# Electron temperature at the drain end of a germanium-channel memory transistor when the field rises exponentially

## Question

I am modelling hot-electron injection from a germanium channel into a storage layer. Electrons drift in the $+x$ direction towards the drain, and the field magnitude along their path is

$$E(x)=E_0\,e^{x/l},\qquad x\le 0,$$

with its peak $E_0$ at the drain end, $x=0$. My data are:

- lattice temperature $T_L$ = 300 K
- assumed saturated drift velocity $v$ = 6 × 10⁶ cm/s
- assumed energy relaxation time $\tau$ = 0.5 ps
- assumed peak field $E_0$ = 0.01 V/nm
- assumed rise length of the field $l$ = 25 nm
- assumed energy barrier between channel and dielectric $\phi$ = 2 eV

Heat conduction in the electron gas is to be left out.

1. What is the electron temperature $T_e$ at $x=0$?
2. What would I get if I let $T_e$ follow the local field, and why do the two values differ?
3. What changes if the exponential field begins at a distance $d$ = 75 nm before the drain end, with electrons entering there at $T_L$?
4. For the temperatures of parts 1 and 2, what fraction of the electrons at $x=0$ has a kinetic energy of motion normal to the interface above $\phi$?

## Answer

The electron temperature obeys a first-order equation with a memory length $L_e=\tfrac53 v\tau$. For your field its solution is

$$T_e(x)-T_L=\frac{2qE(x)}{5k}\,\frac{l\,L_e}{l+L_e}.$$

**Premises and signs.** Here $q>0$ is the elementary charge, $k$ is Boltzmann's constant and $E>0$ is the field magnitude, so the force on an electron is $+qE$ along $x$. The state is steady and one-dimensional, $v$ is the same at every $x$, and no electrons are generated or lost on the way. The band is parabolic with one isotropic mass $m$, and the electrons have a Maxwell distribution of temperature $T_e$ shifted by the drift velocity $v$. Each electron loses energy to the lattice at the rate $\tfrac32k(T_e-T_L)/\tau$.

### The energy balance

Write an electron's velocity as $\mathbf v+\mathbf c$, where $\mathbf c$ is its thermal part. Averages of odd powers of $\mathbf c$ vanish, and $\langle c_x^2\rangle=kT_e/m$. The energy carried along $x$ per electron is then

$$\left\langle (v+c_x)\,\tfrac m2|\mathbf v+\mathbf c|^2\right\rangle
=\tfrac m2\left(v^3+v\langle c^2\rangle+2v\langle c_x^2\rangle\right)
=v\left(\tfrac12mv^2+\tfrac52kT_e\right).$$

The factor $\tfrac52$ consists of $\tfrac32$ from the thermal energy and $1$ from the work done by the electron pressure.

With density $n$, the energy flux changes by the power received from the field minus the power lost to the lattice:

$$\frac{d}{dx}\left[nv\left(\tfrac12mv^2+\tfrac52kT_e\right)\right]
=nqvE-\frac{3nk}{2}\,\frac{T_e-T_L}{\tau}.$$

Continuity makes $nv$ constant, and $\tfrac12mv^2$ is constant too. Division by $\tfrac52nkv$ gives

$$\frac{dT_e}{dx}+\frac{T_e-T_L}{L_e}=\frac{2q}{5k}E(x),\qquad L_e=\frac53v\tau.$$

### Solving it for the exponential field

Try $T_e-T_L=A\,e^{x/l}$. Substitution gives

$$A\left(\frac1l+\frac1{L_e}\right)=\frac{2qE_0}{5k}
\quad\Longrightarrow\quad
A=\frac{2qE_0}{5k}\,\lambda,\qquad \lambda=\frac{l\,L_e}{l+L_e}.$$

The general solution also contains $C\,e^{-x/L_e}$. This term diverges as $x\to-\infty$, so a temperature that stays bounded upstream requires $C=0$. That leaves the formula stated at the top.

### Part 1: temperature at the drain end

The relaxation length is

$L_e$ = (5/3) × (6 × 10⁶ cm/s) × (0.5 ps) = 50 nm.

The combined length is

$\lambda$ = (25 nm × 50 nm) / (25 nm + 50 nm) = 16.7 nm.

The energy $qE_0\lambda$ is

(0.0100 eV/nm) × (16.7 nm) = 0.167 eV.

Hence

$T_e-T_L$ = (2/5) × (0.167 eV) / (8.617 × 10⁻⁵ eV/K) = 773.6 K,

and **$T_e(0)$ = 1074 K**.

### Part 2: the local-field value

Letting the temperature follow the local field means dropping $dT_e/dx$ from the balance:

$$T_{\rm loc}-T_L=\frac{2qE}{5k}L_e=\frac{2qv\tau E}{3k}.$$

At $x=0$ the rise is

(2/5) × (0.0100 eV/nm) × (50 nm) / (8.617 × 10⁻⁵ eV/K) = 2321 K,

so **$T_{\rm loc}(0)$ = 2621 K**. The ratio of the two rises is

$$\frac{T_e-T_L}{T_{\rm loc}-T_L}=\frac{l}{l+L_e},$$

which is 0.333 here.

The power budget shows where the difference comes from. At the drain end the field gives each electron

$qvE_0$ = 0.600 eV/ps.

The lattice takes up

$\tfrac32k(T_e-T_L)/\tau$ = 0.200 eV/ps.

The remaining 0.400 eV/ps raises the energy flux along the channel. The local formula assigns the whole input to the lattice, which requires a hotter electron gas.

Two limits follow from the formula:

- **Slow rise, $l\gg L_e$:** $\lambda\to L_e$, and the local result returns.
- **Steep rise, $l\ll L_e$:** $\lambda\to l$, so $\tfrac52k(T_e-T_L)\to qE(x)\,l$. Since $\int_{-\infty}^{x}E\,dx'=E(x)\,l$, the right side is the whole energy received from the field up to $x$.

The limits of slow and steep rise are compared here with the full formula, as the temperature rise at $x=0$ against $l$, with $E_0$ = 0.01 V/nm and $L_e$ = 50 nm held fixed. The full result follows the steep-rise line at small $l$ and levels off towards the local-field value at large $l$. The two limiting lines cross at $l=L_e$, where the full result is half of either.

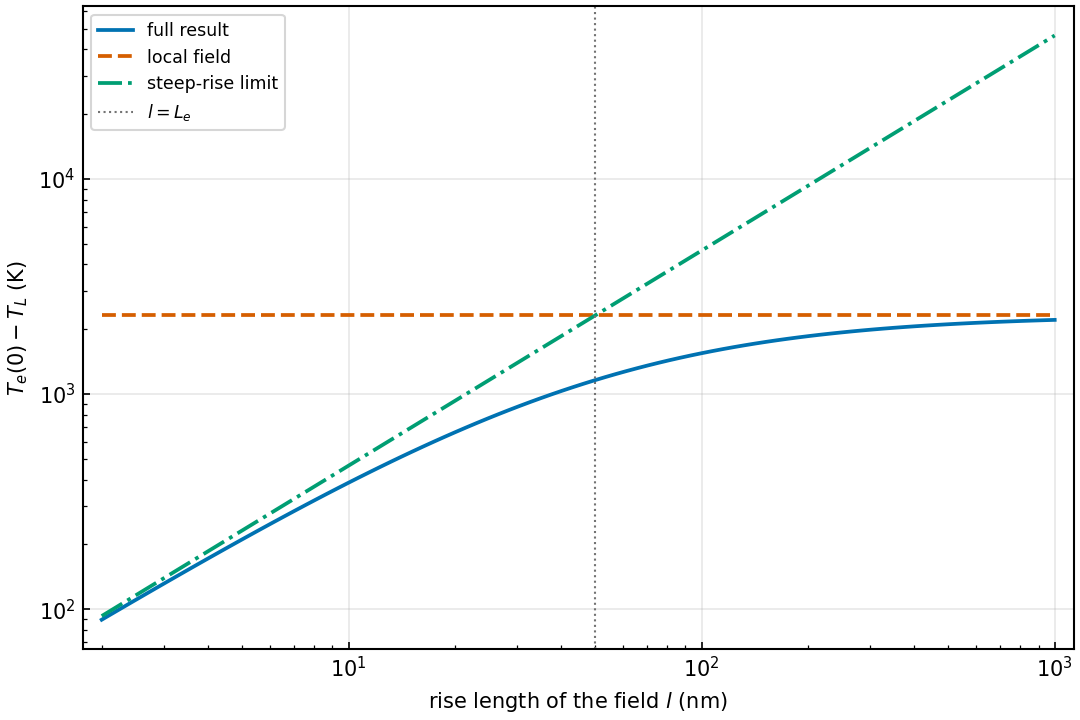

### Part 3: a field that begins at a finite distance

Now $T_e=T_L$ at $x=-d$, and this condition fixes a nonzero $C$:

$$T_e(x)-T_L=A\left[e^{x/l}-e^{-d/l}\,e^{-(x+d)/L_e}\right].$$

At the drain end this becomes

$$T_e(0)-T_L=A\left(1-e^{-d/\lambda}\right).$$

With $d/\lambda$ = (75 nm)/(16.7 nm) = 4.50, the bracket is 0.989. The rise is 765.0 K, and **$T_e(0)$ = 1065 K**. The finite start lowers the answer of part 1 by 8.59 K.

### Part 4: electrons above the barrier

The drift is parallel to the interface, so the normal momentum $p_z$ has an unshifted Maxwell distribution. Put $y=|p_z|/\sqrt{2mkT}$, where $T$ is the electron temperature used. Counting both directions of normal motion, the fraction with $p_z^2/2m>\phi$ is

$$P(T)=\frac{2}{\sqrt\pi}\int_{\sqrt{\phi/kT}}^{\infty}e^{-y^2}\,dy
=\operatorname{erfc}\sqrt{\frac{\phi}{kT}}.$$

The mass has dropped out. The two temperatures give:

| | $T$ (K) | $kT$ (eV) | $\phi/kT$ | $P$ |
|---|---|---|---|---|
| Nonlocal, part 1 | 1074 | 0.0925 | 21.6 | 4.86 × 10⁻¹¹ |
| Local, part 2 | 2621 | 0.226 | 8.86 | 2.57 × 10⁻⁵ |

For this model, the local-field temperature overstates the fraction above the barrier by a factor of **5.30 × 10⁵**. The temperature rises themselves differ by a factor of 3; the larger factor in $P$ comes from the temperature standing in the argument of the complementary error function.